## 1. The interface and the premises

Arsenosilicate glass covers a silicon wafer held at constant temperature. Arsenic enters the silicon after its oxide is reduced at the interface:

$$2\,\mathrm{As_2O_3}+3\,\mathrm{Si}\rightarrow 4\,\mathrm{As}+3\,\mathrm{SiO_2}.$$

The task is to find the dose $Q(t)$, the number of arsenic atoms per unit area that have entered the silicon by time $t$, when this reduction is slow. The model rests on these premises.

1. The silicon fills $x>0$, its surface stays at $x=0$, and it contains no arsenic at $t=0$.
2. Arsenic diffuses in the silicon with a constant diffusivity $D$.
3. Its concentration $C(x,t)$ and the gradient of $C$ vanish deep in the silicon at every finite time.
4. The glass next to the interface keeps a constant composition. It delivers arsenic at a constant rate $r$ per unit area, and arsenic returns at the rate $hC_s$, where $C_s=C(0,t)$ and $h$ is a constant with the dimension of a velocity.

The net flux into the silicon is $J=r-hC_s$. Define $C_{eq}=r/h$, the surface concentration at which the net flux vanishes. Then

$$J=h\,(C_{eq}-C_s).$$

The flux is counted positive into the silicon, so Fick's first law at the surface reads $J=-D\,\partial C/\partial x$ at $x=0$. The complete problem is

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(x,0)=0,\qquad -D\frac{\partial C}{\partial x}\Big|_{x=0}=h\,(C_{eq}-C_s).$$

**Stop and predict.** Which length and which time can be built from $D$ and $h$ alone?

The units of $D$ are length²/time and those of $h$ are length/time. The length is therefore $D/h$ and the time is $D/h^2$. Use them as units:

$$c=\frac{C}{C_{eq}},\qquad \xi=\frac{hx}{D},\qquad \tau=\frac{h^2t}{D},\qquad z=\sqrt{\tau}=h\sqrt{\frac{t}{D}}.$$

Substitution removes every parameter:

$$\frac{\partial c}{\partial \tau}=\frac{\partial^2 c}{\partial \xi^2},\qquad c(\xi,0)=0,\qquad -\frac{\partial c}{\partial \xi}\Big|_{\xi=0}=1-c(0,\tau).$$

The flux becomes $J=hC_{eq}\,j$ with $j(\tau)=1-c(0,\tau)$.

## 2. The flux by Laplace transform

Let a bar denote the transform $\bar c(\xi,p)=\int_0^\infty e^{-p\tau}c\,d\tau$. Since $c$ starts at zero, the diffusion equation becomes $p\,\bar c=\partial^2\bar c/\partial\xi^2$. Its solution that vanishes deep in the silicon is

$$\bar c=A\,e^{-\sqrt p\,\xi}.$$

**Stop and predict.** What fixes $A$?

The surface condition does. The constant 1 has the transform $1/p$, so

$$\sqrt p\,A=\frac1p-A\quad\Rightarrow\quad A=\frac{1}{p\,(1+\sqrt p)}.$$

The transformed flux is the left side of that condition:

$$\bar j=\sqrt p\,A=\frac{1}{\sqrt p\,(1+\sqrt p)}.$$

The function with this transform is $e^{\tau}\,\mathrm{erfc}\sqrt\tau$, where $\mathrm{erfc}\,y=\frac{2}{\sqrt\pi}\int_y^\infty e^{-u^2}du$. To prove it, take $p>1$ and integrate by parts, using $\frac{d}{d\tau}\mathrm{erfc}\sqrt\tau=-e^{-\tau}/\sqrt{\pi\tau}$:

$$\int_0^\infty e^{-(p-1)\tau}\,\mathrm{erfc}\sqrt\tau\,d\tau=\frac{1}{p-1}\left[1-\frac{1}{\sqrt\pi}\int_0^\infty\frac{e^{-p\tau}}{\sqrt\tau}\,d\tau\right].$$

The remaining integral equals $\sqrt{\pi/p}$, so the right side is

$$\frac{1}{p-1}\left(1-\frac{1}{\sqrt p}\right)=\frac{\sqrt p-1}{\sqrt p\,(\sqrt p-1)(\sqrt p+1)}=\frac{1}{\sqrt p\,(1+\sqrt p)}.$$

A continuous function is determined by its Laplace transform (Lerch's theorem). Hence $j=e^{\tau}\,\mathrm{erfc}\sqrt\tau$. With the abbreviation

$$w(z)=e^{z^2}\,\mathrm{erfc}\,z,$$

the flux and the surface concentration are

$$J=hC_{eq}\,w(z),\qquad C_s=C_{eq}\,[1-w(z)].$$

## 3. From flux to dose

The dose is the time integral of the flux. From $t=Dz^2/h^2$ follows $dt=(2D/h^2)\,z\,dz$, and therefore

$$Q=\int_0^t J\,dt'=\frac{C_{eq}D}{h}\int_0^z 2u\,e^{u^2}\,\mathrm{erfc}\,u\,du.$$

**Stop and predict.** Which factor should be integrated, and which differentiated?

The factor $2u\,e^{u^2}$ is the derivative of $e^{u^2}$, and differentiating $\mathrm{erfc}\,u$ gives $-2e^{-u^2}/\sqrt\pi$. The two exponentials then cancel:

$$\int_0^z 2u\,e^{u^2}\,\mathrm{erfc}\,u\,du=\Big[e^{u^2}\,\mathrm{erfc}\,u\Big]_0^z+\frac{2}{\sqrt\pi}\int_0^z du=w(z)-1+\frac{2z}{\sqrt\pi}.$$

The dose is

$$\boxed{Q(t)=\frac{C_{eq}D}{h}\left[e^{z^2}\,\mathrm{erfc}\,z-1+\frac{2z}{\sqrt\pi}\right],\qquad z=h\sqrt{\frac tD}.}$$

## 4. A second count, inside the silicon

The same dose must follow from adding up the arsenic in the silicon. This needs the profile. Define

$$\eta=\frac{\xi}{2\sqrt\tau},\qquad E=\mathrm{erfc}\,\eta,\qquad \varphi=e^{\xi+\tau}\,\mathrm{erfc}(\eta+\sqrt\tau),$$

and try $c=E-\varphi$.

**Stop and predict.** What does $(\eta+\sqrt\tau)^2$ contain that will cancel the prefactor of $\varphi$?

Since $2\eta\sqrt\tau=\xi$, the square equals $\eta^2+\xi+\tau$. Differentiating the error function in $\varphi$ thus leaves the plain Gaussian $e^{-\eta^2}$:

$$\frac{\partial\varphi}{\partial\xi}=\varphi-\frac{e^{-\eta^2}}{\sqrt{\pi\tau}}=\varphi+\frac{\partial E}{\partial\xi}.$$

Now check each condition.

**Diffusion equation.** Direct differentiation of $E$ gives

$$\frac{\partial E}{\partial\tau}=\frac{\partial^2E}{\partial\xi^2}=\frac{\xi\,e^{-\eta^2}}{2\sqrt\pi\,\tau^{3/2}}.$$

For $\varphi$, the time derivative is

$$\frac{\partial\varphi}{\partial\tau}=\varphi-\frac{e^{-\eta^2}}{\sqrt{\pi\tau}}+\frac{\xi\,e^{-\eta^2}}{2\sqrt\pi\,\tau^{3/2}}.$$

Differentiating the relation for $\partial\varphi/\partial\xi$ once more gives $\partial^2\varphi/\partial\xi^2=\partial\varphi/\partial\xi+\partial^2E/\partial\xi^2$, which is the same expression. Both parts, and so their difference $c$, satisfy the equation.

**Surface condition.** The relation for $\partial\varphi/\partial\xi$ also gives $\partial c/\partial\xi=-\varphi$. At the surface $E=1$, so $1-c=\varphi$, which equals $-\partial c/\partial\xi$ as required.

**Initial and deep conditions.** For $y>0$, the factor $u/y$ is at least 1 throughout the integral that defines $\mathrm{erfc}\,y$. Inserting it gives the bound

$$\mathrm{erfc}\,y<\frac{2}{\sqrt\pi}\int_y^\infty\frac uy\,e^{-u^2}du=\frac{e^{-y^2}}{y\sqrt\pi}.$$

It follows that $0<\varphi<e^{-\eta^2}/[\sqrt\pi\,(\eta+\sqrt\tau)]$. Both $E$ and $\varphi$ therefore vanish when $\eta\to\infty$. This covers $\tau\to0$ at fixed $\xi>0$ and $\xi\to\infty$ at fixed $\tau>0$. The gradient $-\varphi$ vanishes deep in the silicon too.

**Uniqueness.** Let $g$ be the difference of two solutions that decay deep in the silicon fast enough for $g^2$ to be integrable. It starts at zero and satisfies $\partial g/\partial\xi=g$ at the surface. Multiplying its diffusion equation by $g$ and integrating by parts gives

$$\frac12\frac{d}{d\tau}\int_0^\infty g^2\,d\xi=-g(0,\tau)^2-\int_0^\infty\left(\frac{\partial g}{\partial\xi}\right)^2d\xi\le0.$$

The integral of $g^2$ starts at zero and cannot grow, so $g=0$ and the profile is the solution.

In the original variables it reads

$$\frac{C}{C_{eq}}=\mathrm{erfc}\frac{x}{2\sqrt{Dt}}-\exp\left(\frac{hx}{D}+\frac{h^2t}{D}\right)\mathrm{erfc}\left(\frac{x}{2\sqrt{Dt}}+h\sqrt{\frac tD}\right).$$

Now count the atoms. Integration by parts gives $\int_0^\infty\mathrm{erfc}\,\eta\,d\eta=1/\sqrt\pi$, hence $\int_0^\infty E\,d\xi=2z/\sqrt\pi$. Because $\varphi=\partial(\varphi-E)/\partial\xi$, its integral is $E-\varphi$ at the surface, which is $1-w(z)$. Thus

$$Q=\frac{C_{eq}D}{h}\int_0^\infty c\,d\xi=\frac{C_{eq}D}{h}\left[\frac{2z}{\sqrt\pi}-1+w(z)\right],$$

in agreement with the integrated flux.

## 5. Early times

**Stop and predict.** Does the first arsenic to enter reveal $D$?

At small $z$, multiply the series $e^{z^2}=1+z^2+\dots$ and $\mathrm{erfc}\,z=1-\frac{2}{\sqrt\pi}\left(z-\frac{z^3}{3}+\dots\right)$:

$$w(z)=1-\frac{2z}{\sqrt\pi}+z^2-\frac{4z^3}{3\sqrt\pi}+\dots$$

The constant and linear terms cancel in the dose, which leaves

$$Q=hC_{eq}\,t\left[1-\frac{4z}{3\sqrt\pi}+\dots\right].$$

The leading term contains $h$ and not $D$: the surface is still nearly empty, and the interface sets the rate. Diffusivity enters through the first correction.

## 6. Long times and the missing dose

Ideal predeposition holds the surface at $C_{eq}$ from the start. Its profile is $C_{eq}E$, and its dose is

$$Q_{id}=\frac{C_{eq}D}{h}\,\frac{2z}{\sqrt\pi}=2C_{eq}\sqrt{\frac{Dt}{\pi}}.$$

**Stop and predict.** Does the gap between $Q_{id}$ and $Q$ keep growing without limit, close again, or settle?

Subtract the two doses:

$$Q_{id}-Q=\frac{C_{eq}D}{h}\,[1-w(z)]=\frac Dh\,C_s(t).$$

The gap is the surface concentration times the length $D/h$. The bound on $\mathrm{erfc}$ gives $0<w(z)<1/(z\sqrt\pi)$, so $w\to0$ at long times. It also gives

$$\frac{dw}{dz}=2z\,w-\frac{2}{\sqrt\pi}<0.$$

The gap therefore grows steadily from zero and settles at a constant that it approaches from below:

$$\lim_{t\to\infty}(Q_{id}-Q)=\frac{C_{eq}D}{h}.$$

The absolute gap survives, while the relative gap $\sqrt\pi\,[1-w(z)]/(2z)$ tends to zero because $Q_{id}$ grows without limit.

Plotted against $\sqrt t$, the dose approaches the straight line

$$Q_{line}=2C_{eq}\sqrt{\frac{Dt}{\pi}}-\frac{C_{eq}D}{h}.$$

Setting $Q_{line}=0$ shows that this line meets the time axis at

$$t_0=\frac{\pi D}{4h^2}.$$

The approach of the dose to its long-time line is plotted against $z$, which is proportional to $\sqrt t$ at fixed $D$ and $h$, with all doses in units of $C_{eq}D/h$. The curve for $Q$ leaves the origin together with $Q_{id}$, falls behind it, and then closes in on $Q_{line}$ from above. The line itself runs parallel to $Q_{id}$ and crosses zero at $t_0$, where the true dose is already positive.

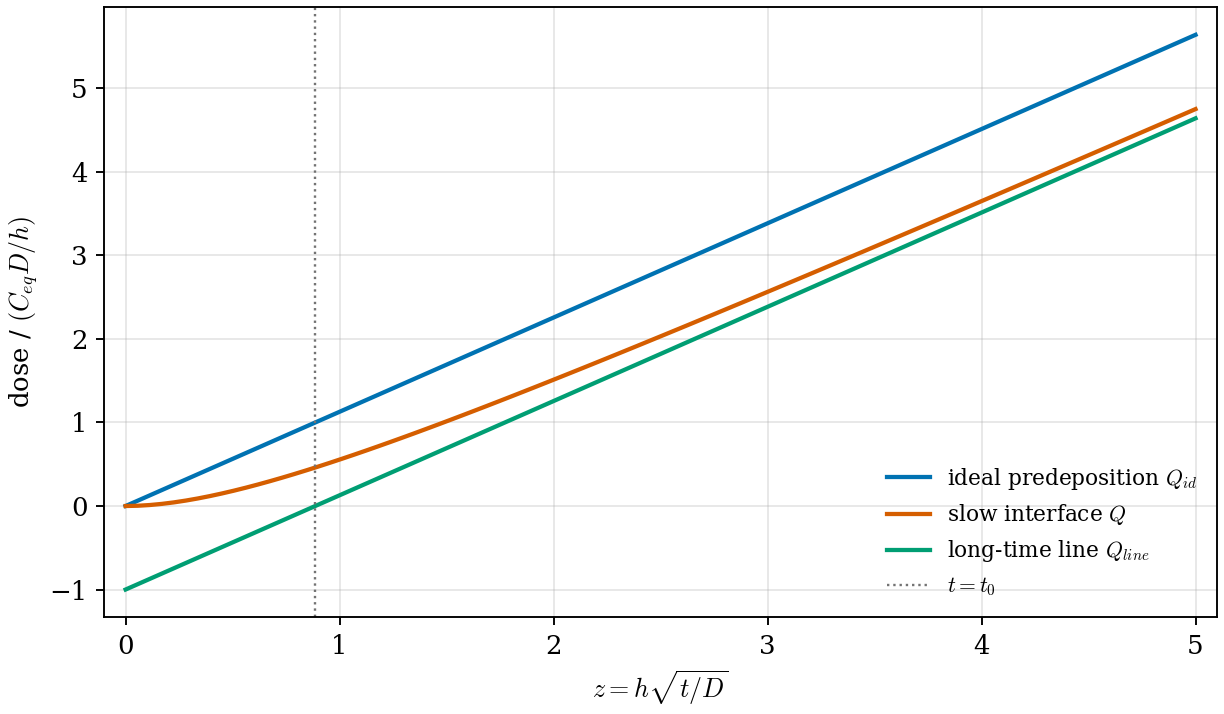

**Stop and predict.** If $h$ doubles while $C_{eq}$ and $D$ stay fixed, what happens to the final gap and to $t_0$?

The gap varies as $1/h$ and halves. The intercept time varies as $1/h^2$ and falls to a quarter.

## 7. Numerical illustration: slow reduction of arsenosilicate glass

Take a model glass-silicon pair with an assumed equilibrium concentration $C_{eq}$ = 5 × 10¹⁸ cm$^{-3}$, an assumed diffusivity $D$ = 2 × 10⁻¹⁴ cm²/s and an assumed transfer coefficient $h$ = 4 × 10⁻⁹ cm/s. The results below belong to this model.

The characteristic length is $D/h$ = 50 nm, and the limiting gap is $C_{eq}D/h$ = 2.50 × 10¹³ cm$^{-2}$.

**Stop and predict.** After 3600 s, is the surface close to equilibrium with the glass?

First compute $z=h\sqrt{t/D}$ = 1.70. Then $w(z)$ = 0.292, so the surface has reached the fraction $C_s/C_{eq}$ = 0.708 of its equilibrium value. The boxed formula gives

$$Q=\frac{C_{eq}D}{h}\left[w(z)-1+\frac{2z}{\sqrt\pi}\right],$$

which is 3.02 × 10¹³ cm$^{-2}$. Ideal predeposition would give 4.79 × 10¹³ cm$^{-2}$, so the slow interface admits the fraction 0.630 of the ideal dose.

A shorter and a longer anneal show how the gap develops:

| $t$ (s) | $z$ | $C_s/C_{eq}$ | $Q$ (cm$^{-2}$) | $Q_{id}$ (cm$^{-2}$) | $Q_{id}-Q$ (cm$^{-2}$) |
|---|---|---|---|---|---|
| 600 | 0.693 | 0.471 | 7.76 × 10¹² | 1.95 × 10¹³ | 1.18 × 10¹³ |
| 3600 | 1.70 | 0.708 | 3.02 × 10¹³ | 4.79 × 10¹³ | 1.77 × 10¹³ |
| 36000 | 5.37 | 0.897 | 1.29 × 10¹⁴ | 1.51 × 10¹⁴ | 2.24 × 10¹³ |

The long-time line meets the time axis at $t_0$ = 982 s. The gap reaches nine tenths of its limit when $w(z)=1/10$. The root is $z$ = 5.55, which corresponds to $t=Dz^2/h^2$ = 3.86 × 10⁴ s. At that time the dose still lies below the ideal one by 2.25 × 10¹³ cm$^{-2}$.